# Which way does a resonance parabola move?

**The question.** Electrons of kinetic energy $E$ = 20 keV strike a model of Pt(111) and can be trapped in a surface state of binding energy $E_b$ = 10 eV. The top layer is a triangular net with an assumed spacing $a$ = 0.28 nm, so the results belong to the model. The beam starts along a close-packed row, at the glancing angle that traps the first side beam. Does the resonance angle rise or fall, and by how much, if

- (a) the state is deepened to 11 eV,
- (b) the beam is turned in azimuth by 2.0 mrad,
- (c) the beam energy is raised to 22 keV,
- (d) the crystal is heated by 500 K,
- (e) the second side beam is trapped instead?

## Comments on the result

**Axes.** Let $z$ be the outward normal and $x$ the row direction. The incident wavevector is $(\mathbf K,-k_z)$, with $k_z=k\sin\theta$ and $\mathbf K=(k_x,k_y)=k\cos\theta\,(\cos\varphi,\sin\varphi)$. The rows are $\sqrt3a/2$ apart, so the shortest reciprocal vector normal to them is $\mathbf g=g\hat{\mathbf y}$, with $g=4\pi/(\sqrt3a)$ = 25.9 nm⁻¹. The first and second side beams have the parallel wavevectors $\mathbf K+\mathbf g$ and $\mathbf K+2\mathbf g$.

**Where the relativistic mass enters.** Leave out spin and inelastic scattering, and let the potential energy $V$ be real and vanish in vacuum. With rest mass $m$ and $\gamma=1+E/mc^2$, the Klein–Gordon equation is $\hbar^2c^2\nabla^2\psi+[(\gamma mc^2-V)^2-m^2c^4]\psi=0$. For $|V|\ll mc^2$ we drop $V^2$:

$$\nabla^2\psi+\Big(k^2-\frac{2\gamma mV}{\hbar^2}\Big)\psi=0,\qquad \hbar ck=\sqrt{E(E+2mc^2)}.$$

Here $\gamma$ = 1.039 and $k$ = 732 nm⁻¹.

**What is trapped.** The lateral periodicity couples $\mathbf K$ to $\mathbf K+\mathbf G$, where $\mathbf G$ is a reciprocal vector of the net. Take this coupling as weak: it feeds the beams without shifting their levels. The amplitude $u(z)$ of beam $\mathbf G$ then obeys

$$-u''+\frac{2\gamma m}{\hbar^2}\bar V(z)\,u=\big(k^2-|\mathbf K+\mathbf G|^2\big)u,$$

with $\bar V$ the lateral average of $V$. A bound state has the eigenvalue $-\kappa^2$, and $\kappa^2=2\gamma mE_b/\hbar^2$ defines $E_b$ as the binding energy of the normal motion, counted from the vacuum level. Resonance thus requires $|\mathbf K+\mathbf G|^2=k^2+\kappa^2$. Since $k^2=K^2+k_z^2$,

$$k_z^2=2\,\mathbf K\cdot\mathbf G+G^2-\kappa^2. \tag{1}$$

**Why a parabola.** The vector $\mathbf g$ is fixed to the crystal, normal to the row, while the beam direction varies. For $\mathbf G=\mathbf g$, $k_x$ drops out of (1):

$$k_z^2=2gk_y+g^2-\kappa^2. \tag{2}$$

Setting $\kappa=0$ gives the emergence parabola, on which the side beam runs along the surface in vacuum. The resonance lies lower by $\kappa^2$ in $k_z^2$, which is a rigid translation by $\kappa^2/2g$ towards positive $k_y$.

**What the screen shows.** The specular beam $(\mathbf K,+k_z)$ meets a screen normal to $x$, at distance $L$ = 300 mm, in the point $Y=Lk_y/k_x$, $Z=Lk_z/k_x$. For small angles $k_x\approx k$, and the specular spots of all resonant incidence directions lie on

$$Z^2=\frac{2Lg}{k}\,Y+\frac{L^2}{k^2}(g^2-\kappa^2).$$

This curve is displaced sideways from the emergence parabola by $\Delta Y=L\kappa^2/(2gk)$.

## Tools for the prediction

**The resonance angle.** Equation (2) is a quadratic in $k\cos\theta$, with the positive root

$$k\cos\theta=\sqrt{k^2+\kappa^2-g^2\cos^2\varphi}-g\sin\varphi. \tag{3}$$

At $\varphi=0$ this gives $\sin\theta=\sqrt{g^2-\kappa^2}/k$. With $\kappa$ = 16.5 nm⁻¹, the starting angle is $\theta_0$ = 27.30 mrad, against 35.43 mrad for emergence.

**Its sensitivities.** Differentiate (2) at $\varphi=0$ and divide by $2k_zk\cos\theta_0$:

$$\delta\theta=\sqrt{1+r}\;\delta\varphi+\tan\theta_0\Big[(1+r)\,\delta\ln g-\frac r2\,\delta\ln\kappa^2-\delta\ln k\Big], \tag{4}$$

where $r=\kappa^2/(g^2-\kappa^2)$ = 0.684.

**The binding responds too.** The equation for $u$ contains the product $\gamma\bar V$, so changes (c) and (d) need a model of the well. Take $\bar V=-V_0\,\mathrm{sech}^2(z/w)$ with an assumed width $w$ = 0.1 nm. Substitution shows that the nodeless function $u=\mathrm{sech}^s(z/w)$ is a solution if

$$s(s+1)=\frac{2\gamma mV_0w^2}{\hbar^2},\qquad \kappa=\frac sw. \tag{5}$$

Identifying this ground state with the given level fixes $s$ = 1.65 and $V_0$ = 16.1 eV. At fixed $w$, differentiation of (5) gives

$$\eta\equiv\frac{d\ln\kappa^2}{d\ln(\gamma V_0)}=1+\frac1{2s+1},$$

which is 1.23 here.

## Reasoning out each change

**(a) A deeper state.** A larger $\kappa$ demands a longer $\mathbf K+\mathbf g$. At fixed $k$ the beam must lie flatter, so $\theta$ falls. Equation (4) gives $\delta\theta=-\tfrac r2\tan\theta_0\,\delta E_b/E_b$. The resonance at $\varphi=0$ reaches $\theta=0$ when $\kappa=g$, that is at $E_b$ = 24.6 eV, and disappears for deeper states.

**(b) A turned beam.** Turning towards $\mathbf g$ lengthens $\mathbf K+\mathbf g$. To compensate, $K$ must shrink, so $\theta$ rises. The parabola stays put and the spot slides along it, with $d\theta/d\varphi=\sqrt{1+r}$ = 1.30. The beam $-\mathbf g$ obeys (3) with $\varphi$ reversed, so its resonance falls. The two resonances, coincident at $\varphi=0$, separate by an estimated $2\sqrt{1+r}\,\varphi$ = 5.19 mrad; equation (3) gives 5.21 mrad.

The glancing angle $\theta$ from (3) is plotted against the azimuth $\varphi$ at $E$ = 20 keV and $E_b$ = 10 eV, with the resonances of $+\mathbf g$ and $-\mathbf g$ crossing at $\theta_0$ = 27.30 mrad. The $+\mathbf g$ resonance is its emergence parabola moved towards positive $\varphi$ by about $\kappa^2/(2gk)$ = 7.2 mrad. The linear estimate (4) is its tangent at $\varphi=0$, still close at the 2.0 mrad of change (b) but increasingly too high for larger turns.

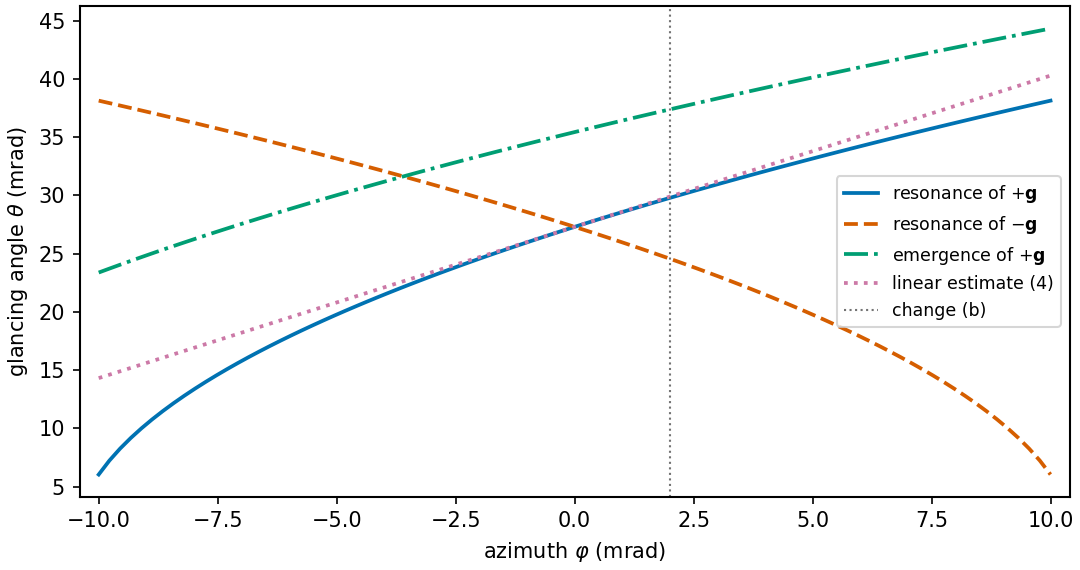

**(c) A faster beam.** A longer wavevector reaches the same $k_z$ at a smaller angle. The larger mass also raises $\kappa$, which lowers $k_z$ itself. Both effects make $\theta$ fall. From $d\ln k/d\ln E=\gamma/(\gamma+1)$ and $d\ln\gamma/d\ln E=(\gamma-1)/\gamma$,

$$\delta\theta=-\tan\theta_0\Big[\frac{\gamma}{\gamma+1}+\frac{r\eta}{2}\,\frac{\gamma-1}{\gamma}\Big]\frac{\delta E}{E}.$$

The terms in the bracket are 0.510 and 0.0159, so the change of wavelength dominates.

**(d) A hotter crystal.** The compiled linear expansion coefficient of Pt is 8.8 ppm/K at 293 K (Kaye and Laby). Taken as constant over the interval, it gives a strain $\varepsilon$ = 0.44 %. The vector $\mathbf g$ shortens, $\delta\ln g=-\varepsilon$, which lowers $\theta$. Assume also that each atom keeps its own potential, and leave out vibrations. The lateral average then scales with the number of atoms per area, $V_0\propto a^{-2}$, so $\delta\ln\kappa^2=-2\eta\varepsilon$, which raises $\theta$. Together,

$$\delta\theta=-\tan\theta_0\,(1+r-\eta r)\,\varepsilon.$$

The geometric term $1+r$ = 1.68 exceeds the dilution term $\eta r$ = 0.843. The angle therefore falls, by about half of what a fixed well would give.

**(e) The second side beam.** Replace $g$ by $2g$. This step is finite, so we reason from (2) directly. Because $4g^2-\kappa^2>4(g^2-\kappa^2)$, $\sin\theta$ more than doubles. At $\varphi=0$ the distance from the emergence angle $\theta_e$ follows from

$$\sin\theta_e-\sin\theta=\frac{\kappa^2}{k\,(G+k_z)}.$$

The denominator more than doubles, so this gap drops below half its former value. In angle it goes from 8.13 mrad to 3.70 mrad.

## The calculation

The full values come from (3), with $\kappa$ recomputed from (5) in (c) and (d).

| Change | $\theta$ (mrad) | $\delta\theta$ from (4) (mrad) | Full $\delta\theta$ (mrad) | $\Delta Y$ (mm) |
|---|---|---|---|---|
| none | 27.30 | – | – | 2.16 |
| (a) deeper state | 26.35 | −0.934 | −0.950 | 2.37 |
| (b) turned beam | 29.78 | 2.60 | 2.48 | 2.16 |
| (c) faster beam | 25.96 | −1.43 | −1.34 | 2.07 |
| (d) hotter crystal | 27.20 | −0.101 | −0.101 | 2.14 |
| (e) second side beam | 67.19 | – | 39.9 | 1.08 |

**Reading the table.** Each predicted sign is confirmed, and the four linear estimates lie within a tenth of the full shifts. Changes (a), (c) and (d) all lower the angle, but they act differently on $\Delta Y\propto\kappa^2/(gk)$. In (a) it grows in proportion to $E_b$. In (c) it shrinks because $k$ grows faster than $\kappa^2$, and in (d) it shrinks because $\delta\ln\Delta Y=(1-2\eta)\varepsilon<0$. Among these three changes, a widening gap between the resonance and emergence parabolas therefore identifies the deeper state.